Dear colleague,

Three samples spaced by $D$ reject any single transient shorter than $D$, and they add $2D$ plus a voting delay to the minimum clock period of your spacecraft controller. One bit, three readings and one rectangular pulse suffice to derive both statements.

**The model.** A register with clock period $T$ launches data at $t=0$. Its output responds after $t_{\text{clk-q}}$, and the logic behind it settles to a bit $b$ after a further worst-case delay $t_{\text{logic}}$. Three samplers watch this node, clocked at $c_1$, $c_2=c_1+D$ and $c_3=c_1+2D$. They are ideal: each stores the instantaneous binary value at $r_k=c_k-t_{\text{setup}}$.

Their majority enters a register at $t=T$. The time this needs after $c_3$ is $t_{\text{vote}}$, which includes the sampler's output delay, the voter and that register's setup time. I take clocks, samplers, voter and registers to be faultless, and allow at most one transient per set of three readings.

**Which pulses get through.** Let a pulse invert the settled node during $s\le t<s+w$. Put $e_k=1$ if $r_k$ lies in this interval and $e_k=0$ otherwise. The vote is wrong when at least two readings are inverted, so its error indicator is

$$E=e_1e_2+e_2e_3+e_1e_3-2e_1e_2e_3 .$$

A pulse covering $r_1$ and $r_3$ also covers $r_2$. Hence $e_1e_2e_3=e_1e_3$ and $E=e_1e_2+e_2e_3-e_1e_3$.

Two instants a distance $d$ apart are both covered for a range of start times of length $(w-d)_+$, where $x_+=\max(x,0)$. The total length of the start times that spoil the vote is therefore

$$V(w)=\int E\,ds=2(w-D)_+-(w-2D)_+=\begin{cases}0, & w\le D,\\ 2(w-D), & D<w<2D,\\ w, & w\ge 2D.\end{cases}$$

A single sampler has $V=w$. Voting thus removes all errors up to width $D$, some between $D$ and $2D$, and gains nothing beyond $2D$. If you inject pulses uniformly in clock phase, the mean number of wrong votes per pulse is $V/T$. Plotted against $w$, it leaves zero at $D$ with slope $2/T$ and bends to slope $1/T$ at $2D$.

Each curve for the vote stays at zero up to its own spacing $D$ and joins the single sampler's line $w/T$ at twice that width, so a wider spacing moves both the onset of errors and the end of all protection to longer pulses. The curves show $V/T$ at a fixed clock period $T=20$ ns for $D=0.5$, $1$ and $2$ ns.

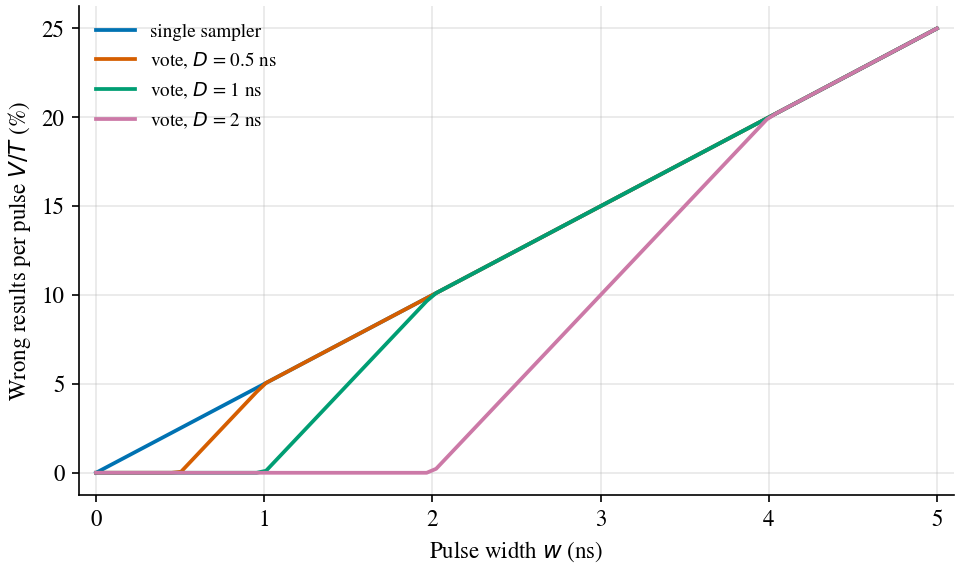

**The clock period.** All three readings see settled data if $r_1\ge t_{\text{clk-q}}+t_{\text{logic}}$. The vote arrives in time if $c_3+t_{\text{vote}}\le T$. Since $c_3=r_1+t_{\text{setup}}+2D$, both conditions can be met when

$$T\ge T_{\min}=t_{\text{clk-q}}+t_{\text{logic}}+2D+t_{\text{setup}}+t_{\text{vote}} .$$

Settling is needed for the protection. If the first reading still holds a previous, opposite bit, a pulse beginning at $r_2$, however short, supplies the second wrong reading.

An unprotected stage, whose single sampler is itself the next register, needs $T_0=t_{\text{clk-q}}+t_{\text{logic}}+t_{\text{setup}}$. The fractional loss of maximum clock frequency is

$$1-\frac{T_0}{T_{\min}}=\frac{2D+t_{\text{vote}}}{T_{\min}} .$$

**Comparison with the general statement.** The rejection does not depend on the rectangular shape. Any disturbance confined to an interval shorter than $D$ reaches at most one reading, and the other two outvote it. The model adds that this bound is sharp, because $V>0$ for every $w>D$.

Nor can more samples reduce the cost $2D$. Take any number of ideal readings spanning a time $L$ with midpoint $m$, and any decision rule based on these readings alone. If $L<2w$, a pulse on $[m-w,m)$ inverts the readings before $m$, and a pulse on $[m,m+w)$ inverts the rest. The bit $b=0$ with the first pulse and the bit $b=1$ with the second give identical readings, so the rule fails on one of them. Rejecting every pulse of width $w$ therefore requires $L\ge 2w$, which three samples with $D=w$ attain. Two samples fail at any spacing, since the pattern 01 can arise from either bit with one reading inverted.

**Numbers.** Let the controller run at $T=20$ ns. I assume the model delays $t_{\text{clk-q}}=0.3$ ns, $t_{\text{logic}}=12$ ns, $t_{\text{setup}}=0.2$ ns and $t_{\text{vote}}=0.5$ ns. Then $T_0=12.5$ ns, and the largest spacing that fits is

$$D_{\max}=\tfrac12\,(T-T_0-t_{\text{vote}})=3.50\ \text{ns}.$$

For the pulse widths I assume the density $e^{-w/w_0}/w_0$, independent of clock phase, with an assumed mean $w_0=0.25$ ns. The average of $(w-d)_+$ is then $w_0e^{-d/w_0}$. At equal clock period and pulse rate, the error rate relative to a single sampler is

$$\rho=\frac{\langle V\rangle}{w_0}=2e^{-D/w_0}-e^{-2D/w_0}.$$

For this model:

| $D$ (ns) | $T_{\min}$ (ns) | Loss of maximum frequency (%) | $\rho$ |
|---|---|---|---|
| 0.5 | 14 | 10.7 | 0.252 |
| 1 | 15 | 16.7 | 0.0363 |
| 2 | 17 | 26.5 | 6.71 × 10⁻⁴ |
| 3.5 | 20 | 37.5 | 1.66 × 10⁻⁶ |

To reach a chosen $\rho$, solve the quadratic in $e^{-D/w_0}$ and take the root below one:

$$D=-w_0\ln\left(1-\sqrt{1-\rho}\right).$$

A target of $\rho=0.001$ needs $D=1.90$ ns and $T_{\min}=16.8$ ns. The model controller then keeps its operating frequency of 50 MHz, with 3.20 ns of slack left.